# Sums of vibrational states: the zero-point energy counted twice

## The problem and a wrong attempt

**Lecturer:** The attempt you have brought is wrong, and it keeps that label while we look for the fault. We start from these premises. A molecule has $s$ independent harmonic vibrations with frequencies $\nu_j$ and quanta $\varepsilon_j=h\nu_j$, a degenerate vibration being listed once for each component. Rotation is left out, and each set of quantum numbers $n_j=0,1,2,\dots$ is one state. Measured from the ground level, that state has the energy $E_{\mathbf n}=\sum_j n_j\varepsilon_j$. We abbreviate

$$E_z=\frac12\sum_j\varepsilon_j,\qquad P=\prod_j\varepsilon_j,\qquad S_k=\sum_j\varepsilon_j^{\,k}.$$

The zero-point energy $E_z$ is the height of the ground level above the bottom of the potential well. The sum of states $W(E)$ is the number of states with $E_{\mathbf n}\le E$.

**Student:** My molecule is a harmonic model of the process gas CO₂, taken as a linear triatomic, so $s=3\cdot3-5=4$. I quote energies as wavenumbers, that is, divided by $hc$. The assumed quanta are 1300 cm⁻¹ for the symmetric stretch, 670 cm⁻¹ for each of the two bends and 2350 cm⁻¹ for the antisymmetric stretch, so all the results belong to this model. They give $E_z$ = 2495 cm⁻¹. I want the number of states up to $E$ = 10000 cm⁻¹ above the ground level, and I get it in five lines.

**The wrong attempt**

**Line 1.** An oscillator has the levels $(n_j+\tfrac12)\varepsilon_j$, so I measure energy from the well bottom. My upper limit is then $U=E+E_z$ = 12495 cm⁻¹, and $N(U)$ is the number of states at or below it.

**Line 2.** With $\beta=1/k_BT$, the vibrational partition function is a product of geometric series:

$$q(\beta)=\prod_j\frac{1}{1-e^{-\beta\varepsilon_j}}=\frac{e^{\beta E_z}}{\prod_j 2\sinh(\beta\varepsilon_j/2)}.$$

**Line 3.** The Laplace transform of a sum of states is the partition function divided by $\beta$, so I write

$$\int_0^\infty N(U)\,e^{-\beta U}\,dU=\frac{q(\beta)}{\beta}.$$

**Line 4.** For small $\beta$,

$$\frac{q}{\beta}=\frac{e^{\beta E_z}}{P\beta^{s+1}}\left[1-\frac{S_2\beta^2}{24}+\dots\right].$$

Inversion turns $\beta^{-k-1}$ into $U^k/k!$, and the exponential shifts $U$ to $U+E_z$:

$$N_{\rm wrong}(U)=\frac{(U+E_z)^s}{s!\,P}\left[1-\frac{s(s-1)S_2}{24\,(U+E_z)^2}\right].\qquad\text{(wrong)}$$

**Line 5.** With $U+E_z$ = 14990 cm⁻¹ I obtain 1506 states **(wrong)**.

## The symptom

**Student:** The result is dimensionless and grows with energy, and the correction in the bracket is a mere 1.8 %. What gives it away?

**Lecturer:** Evaluate it at the ground level, $U=E_z$. One state lies at or below that energy, the one with all $n_j=0$. Your formula gives 15.8.

**Student:** That does not convict it. My bracket is an expansion in inverse powers of the energy, and a failure at the lowest level proves nothing about an energy of 4.0 times $E_z$.

**Lecturer:** Then take a case that we can follow to any energy, a single oscillator with quantum $\varepsilon$. Its sum of states is the staircase $W=\lfloor E/\varepsilon\rfloor+1$, where $\lfloor x\rfloor$ is the largest integer not exceeding $x$. For $s=1$ your correction term vanishes, and with $E_z=\varepsilon/2$ your formula becomes

$$N_{\rm wrong}=\frac{E+2E_z}{\varepsilon}=\frac{E}{\varepsilon}+1.$$

This line touches the upper corner of each step and lies above the staircase in between. On the step $n\varepsilon\le E<(n+1)\varepsilon$ the count is $n+1$, while the mean of your line is $n+\tfrac32$. The excess of half a state is the same on every step, however high.

**Student:** Half a state among hundreds would not change my answer much.

**Lecturer:** Read the excess along the energy axis. For one oscillator, half a state is a displacement by $\varepsilon/2$, which is $E_z$. Your formula for four oscillators grows as the fourth power of the energy, so a displacement by $E_z$ is worth many states there.

We can find how many by counting. Call the two stretching quanta $\varepsilon_{\rm s}$ and $\varepsilon_{\rm a}$, and the bending quantum $\varepsilon_{\rm b}$. Once the stretching quantum numbers are fixed, the two bends together can hold up to

$$m=\left\lfloor\frac{E-n_{\rm s}\varepsilon_{\rm s}-n_{\rm a}\varepsilon_{\rm a}}{\varepsilon_{\rm b}}\right\rfloor$$

quanta. A total of $v$ bending quanta can be shared between the two bends in $v+1$ ways. Summing $v+1$ from $v=0$ to $m$ gives

$$W(E)=\sum_{n_{\rm s},\,n_{\rm a}}\frac{(m+1)(m+2)}{2},\tag{1}$$

where the sum runs over the pairs with $m\ge0$. At $E$ = 10000 cm⁻¹ this direct count is 719. Your answer is more than twice as large.

**Student:** A factor near two could be a mistake in the degeneracy of the bend.

**Lecturer:** The single oscillator has no degeneracy and is displaced all the same. We can also test the displacement in your model. Repeat the count (1) at an excitation higher by $E_z$, namely 12495 cm⁻¹ above the ground level. It gives 1502, within one percent of your 1506. You have counted the states up to an energy that is too high by one zero-point energy.

## The faulty line

**Student:** But line 1 is a choice of origin, which I am free to make. Line 2 is a geometric series, and line 3 is a theorem. Which of them can be false?

**Lecturer:** Prove the theorem and watch the origin. A state at the height $U_{\mathbf n}=E_{\mathbf n}+E_z$ above the well bottom contributes to $N(U)$ a unit step that begins at $U_{\mathbf n}$. For $\beta>0$ the transform of that step is

$$\int_{U_{\mathbf n}}^\infty e^{-\beta U}\,dU=\frac{e^{-\beta U_{\mathbf n}}}{\beta}.$$

All the terms are positive, so we may sum over states under the integral. Your $q$ in line 2 is $\sum_{\mathbf n}e^{-\beta E_{\mathbf n}}$, because each geometric series starts with the term 1. Hence

$$\int_0^\infty N(U)\,e^{-\beta U}\,dU=\frac{e^{-\beta E_z}\,q(\beta)}{\beta}.\tag{2}$$

The same argument with energies measured from the ground level gives

$$\int_0^\infty W(E)\,e^{-\beta E}\,dE=\frac{q(\beta)}{\beta}.\tag{3}$$

**The faulty line is line 3.** It has the left side of (2) and the right side of (3). The theorem requires the count and the partition function to share one origin, and you took the count from the well bottom and the partition function from the ground level.

**Student:** Could I have seen that without inverting anything?

**Lecturer:** Yes, by multiplying line 3 by $\beta$ and letting $\beta\to\infty$. The left side tends to zero, since no state lies below $U=E_z$. The right side tends to 1, the ground-state term of $q$. Line 3 therefore puts the ground state at the well bottom. It asserts $N(U)=W(U)$, whereas the definitions say $N(U)=W(U-E_z)$.

In line 1 you added $E_z$ by hand. In line 4 the factor $e^{\beta E_z}$, which (2) would have cancelled, added it again.

**Student:** If a shift causes this much trouble, why not drop $E_z$ altogether and use $E^s/(s!\,P)$?

**Lecturer:** That errs on the other side, as a geometric argument shows. Attach to each state the unit cube $n_j\le x_j<n_j+1$ in an $s$-dimensional space, so that $W(E)$ is the total volume of the counted cubes. The region $x_j\ge0$, $\sum_j\varepsilon_jx_j\le X$ is a simplex with edges $X/\varepsilon_j$ along the axes, and its volume is $X^s/(s!\,P)$.

Every point of the simplex with $X=E$ lies in a cube whose lowest corner has $E_{\mathbf n}\le E$, so the counted cubes cover that simplex. Every point of a counted cube has $\sum_j\varepsilon_jx_j<E+\sum_j\varepsilon_j=E+2E_z$, so the counted cubes fit inside the simplex with $X=E+2E_z$. For $E\ge0$ it follows that

$$\frac{E^s}{s!\,P}\le W(E)\le\frac{(E+2E_z)^s}{s!\,P}.\tag{4}$$

In your model the bounds are 304 and 1534. Omitting the zero-point energy gives the lower bound, and counting it twice, as your leading term does, gives the upper bound. The centre of a cube has $\sum_j\varepsilon_jx_j=E_{\mathbf n}+E_z$, so the counted states are those whose cube centres lie in the simplex with $X=E+E_z$.

## The mended derivation

**Student:** That picture suggests adding $E_z$ once, but it does not give my correction term. How much of line 4 survives?

**Lecturer:** The expansion survives, and the variable changes. Invert (3) with the Bromwich integral along a vertical line $\operatorname{Re}\beta=\gamma>0$. At any $E$ that does not coincide with a level,

$$W(E)=\frac{1}{2\pi\mathrm i}\int_{\gamma-\mathrm i\infty}^{\gamma+\mathrm i\infty}\frac{q(\beta)}{\beta}\,e^{\beta E}\,d\beta .$$

By line 2 the integrand is

$$\frac{e^{\beta(E+E_z)}}{P\beta^{s+1}}\prod_j\frac{\beta\varepsilon_j/2}{\sinh(\beta\varepsilon_j/2)}.\tag{5}$$

Inverting (2) instead gives the same integrand with $e^{\beta U}$ in front. Since $U=E+E_z$, the two origins lead to the same count.

The integrand has a pole of order $s+1$ at $\beta=0$, and further poles at $\beta=2\pi\mathrm i\,l/\varepsilon_j$ for nonzero integers $l$. The residues at those further poles carry the factors $e^{2\pi\mathrm i\,lE/\varepsilon_j}$, which oscillate with $E$. We define the smooth sum of states $\overline W(E)$ as the residue at $\beta=0$.

To find it, use

$$\ln\frac{x/2}{\sinh(x/2)}=-\frac{x^2}{24}+\frac{x^4}{2880}-\dots$$

with $x=\beta\varepsilon_j$. Summing over the modes and exponentiating turns the product in (5) into

$$1-\frac{S_2}{24}\beta^2+C\beta^4-\dots,\qquad C=\frac{S_2^2}{1152}+\frac{S_4}{2880}.$$

The residue of $e^{\beta U}/\beta^{k+1}$ is $U^k/k!$ for an integer $k\ge0$ and zero for a negative integer $k$. Therefore

$$\overline W=\frac1P\left[\frac{U^s}{s!}-\frac{S_2}{24}\frac{U^{s-2}}{(s-2)!}+C\frac{U^{s-4}}{(s-4)!}-\dots\right],\tag{6}$$

where terms with negative powers of $U$ are absent. The first term is the **Marcus–Rice sum of states**,

$$W_{\rm MR}(E)=\frac{(E+E_z)^s}{s!\,\prod_jh\nu_j},\tag{7}$$

which is the volume of the simplex with $X=E+E_z$. The first two terms together are

$$W_2(E)=\frac{(E+E_z)^s}{s!\,\prod_jh\nu_j}\left[1-\frac{s(s-1)\sum_j(h\nu_j)^2}{24\,(E+E_z)^2}\right].\tag{8}$$

In both formulas $E$ is measured from the ground level. Your wrong result is $W_2(E+E_z)$.

**Student:** Does the mended formula pass the tests that mine failed?

**Lecturer:** For one oscillator it gives $E/\varepsilon+\tfrac12$, whose mean over a step is $n+1$, equal to the count. For your model at $E=0$ it gives 0.41, which lies within the jump of the staircase from 0 to 1. At 10000 cm⁻¹, (7) gives 740.6 and (8) gives 721.3, against the direct count of 719.

The derivation also yields a check that needs no counting. The product in (5) is even in $\beta$, so $\overline W$ contains no term in $U^{s-1}$. Your leading term, expanded in the energy above the well bottom, is

$$\frac{(U+E_z)^s}{s!\,P}=\frac{U^s}{s!\,P}\left(1+\frac{sE_z}{U}+\dots\right).$$

A relative correction proportional to $1/U$ thus reveals a misplaced origin.

**Student:** Formula (8) still misses the count by 2.3 states. How do I know that this is not a second slip, or the terms you dropped?

**Lecturer:** For $s=4$ the polynomial (6) ends with its third term, the constant $C/P$, which is 0.050 of a state. The rest of the difference is the distance between the staircase and its smooth part. The level with 15 bending quanta and no stretching quanta lies at 10050 cm⁻¹ and holds 16 states. The staircase jumps by at least that much there, so any continuous function misses it by at least 8 states on one side of the jump. Your residual is smaller than that. Agreement at a single energy therefore does not fix the accuracy at neighbouring energies.

How well do the two formulas follow the count at other energies? The plot shows, on a logarithmic scale, the direct count (1), the mended $W_2(E)$ and your $W_2(E+E_z)$ for your model, from the ground level up to 10000 cm⁻¹. The mended curve runs through the steps of the staircase, while yours is the same curve displaced to the left by $E_z$ = 2495 cm⁻¹ and lies above the count throughout.

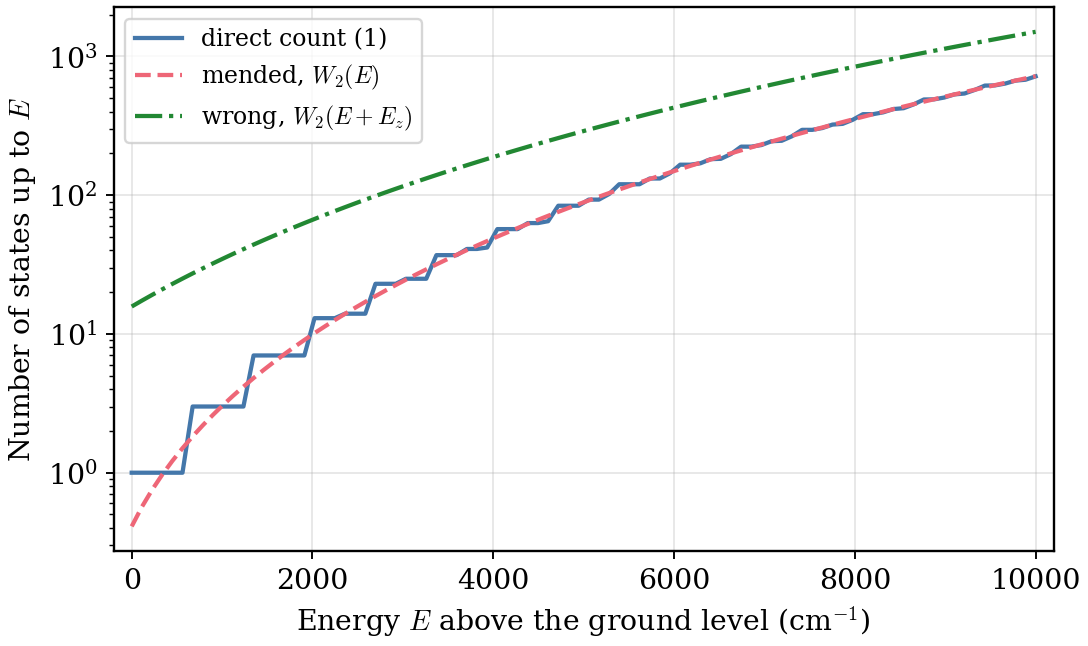

## The Whitten–Rabinovitch form

**Student:** The Whitten–Rabinovitch form has a factor $a$ in front of $E_z$:

$$W_{\rm WR}(E)=\frac{(E+aE_z)^s}{s!\,\prod_jh\nu_j},\qquad a=1-bw.\tag{9}$$

Could that factor have absorbed my choice of origin?

**Lecturer:** We can determine $a$ at high energy and see. Take $s\ge2$, so that (8) has a correction to match. Since $E+aE_z=U-bwE_z$, the binomial theorem gives

$$W_{\rm WR}=\frac{U^s}{s!\,P}\left[1-\frac{s\,bwE_z}{U}+\dots\right].$$

Equating the second term with the correction in (8) gives

$$bw=\frac{(s-1)S_2}{24\,E_z(E+E_z)}.$$

With this value $bwE_z/U$ is of order $U^{-2}$, so the terms omitted from the binomial expansion are of relative order $U^{-4}$, like the third term of (6).

Now write $\langle\cdots\rangle$ for the mean over the $s$ modes. Then $S_2=sh^2\langle\nu^2\rangle$ and $E_z=sh\langle\nu\rangle/2$, so that $S_2/E_z^2=4\langle\nu^2\rangle/(s\langle\nu\rangle^2)$. Substitution gives

$$bw=\frac{s-1}{s}\,\frac{\langle\nu^2\rangle}{\langle\nu\rangle^2}\cdot\frac{1}{6\,(1+E/E_z)}.$$

The matching fixes the product, and the division into two factors is a convention. We put the number of modes and the spread of their frequencies into $b$, and leave in $w$ the numerical factor and the dependence on the reduced energy $E/E_z$:

$$b=\frac{s-1}{s}\,\frac{\langle\nu^2\rangle}{\langle\nu\rangle^2},\qquad w\simeq\frac{1}{6\,(1+E/E_z)}.\tag{10}$$

This $w$ is the high-energy form, derived for harmonic modes with the correction in (8) small compared with 1.

**Student:** Is my energy high enough for it?

**Lecturer:** In your model the correction in (8) is 2.6 %. Equation (10) gives $b$ = 0.977 and $w$ = 0.0333, so $a$ = 0.967 and $W_{\rm WR}$ = 721.5. If we instead solve for the $w$ that makes (9) equal to the whole polynomial (6) at this energy, we get 0.0335, which differs from (10) by less than two percent.

To absorb your slip you would need a factor $a'$ with $U+a'E_z=E+aE_z$. That means $a'=a-1=-bw$, a negative number that tends to zero at high energy, whereas (10) makes $a$ tend to 1. If you put $U$ in place of $E$ in (9) and (10), you get 1507 states, wrong again by more than a factor of two.

## The size of the error

**Student:** Then how does the error depend on the energy?

**Lecturer:** Divide your leading term by the Marcus–Rice term (7). The product of the quanta and the factorial cancel, leaving

$$r=\left(\frac{E+2E_z}{E+E_z}\right)^s=\left(1+\frac{E_z}{E+E_z}\right)^s.\tag{11}$$

At 10000 cm⁻¹ this is 2.07. With the correction terms included on both sides, the ratio is 2.09, an excess of 785 states or 109 %. The table repeats the comparison at half and at twice that energy.

| $E$ above the ground level (cm⁻¹) | Direct count (1) | Mended, $W_2(E)$ | Wrong, $W_2(E+E_z)$ | Wrong / mended |
|---|---|---|---|---|
| 5000 | 88 | 89.0 | 290.3 | 3.26 |
| 10000 | 719 | 721.3 | 1506.3 | 2.09 |
| 20000 | 7709 | 7717.5 | 11772.4 | 1.53 |

**Student:** The ratio falls down the table, so my formula does become right at high energy.

**Lecturer:** The ratio tends to 1, but $r-1$ falls as $sE_z/E$, while the correction you took care to include falls as $E^{-2}$. At high energy your error is therefore of lower order in $1/E$ than the term you kept. Solving (11) for $r\le1+\delta$ gives

$$E\ge E_z\left[\frac{1}{(1+\delta)^{1/s}-1}-1\right].$$

For a tolerance $\delta$ of 10 %, the harmonic model needs $E$ of at least 1.01 × 10⁵ cm⁻¹. Differentiating does not remove the error either. The leading term of the density of states $d\overline W/dE$ has the exponent $s-1$, so at 10000 cm⁻¹ it is too large by the factor $r^{(s-1)/s}$ = 1.73.

**Student:** Suppose the 10000 cm⁻¹ had been given from the well bottom in the first place.

**Lecturer:** Then that number is $U$, and it goes into (8) in place of the whole sum $E+E_z$. The excitation is 7505 cm⁻¹, and the smooth count is 292. Adding $E_z$ again would give 721, too large by a factor of 2.47. The same figure is thus right for one origin and wrong for the other, so the origin has to be stated with the energy.

**Student:** Would a thermodynamic check have caught the slip?

**Lecturer:** That depends on the quantity. Your line 3 lowers every level by $E_z$, which multiplies the canonical partition function $Q$ by $e^{\beta E_z}$. The Helmholtz energy $A=-k_BT\ln Q$ and the internal energy $-\partial\ln Q/\partial\beta$ both drop by $E_z$, which in this model is 29.8 kJ/mol. That shift does not depend on temperature, so the entropy $-\partial A/\partial T$ and the heat capacity are unchanged and cannot reveal it. An energy referred to the well bottom does reveal it: as $T\to0$ the internal energy must tend to $E_z$, and the spectrum implied by line 3 gives zero.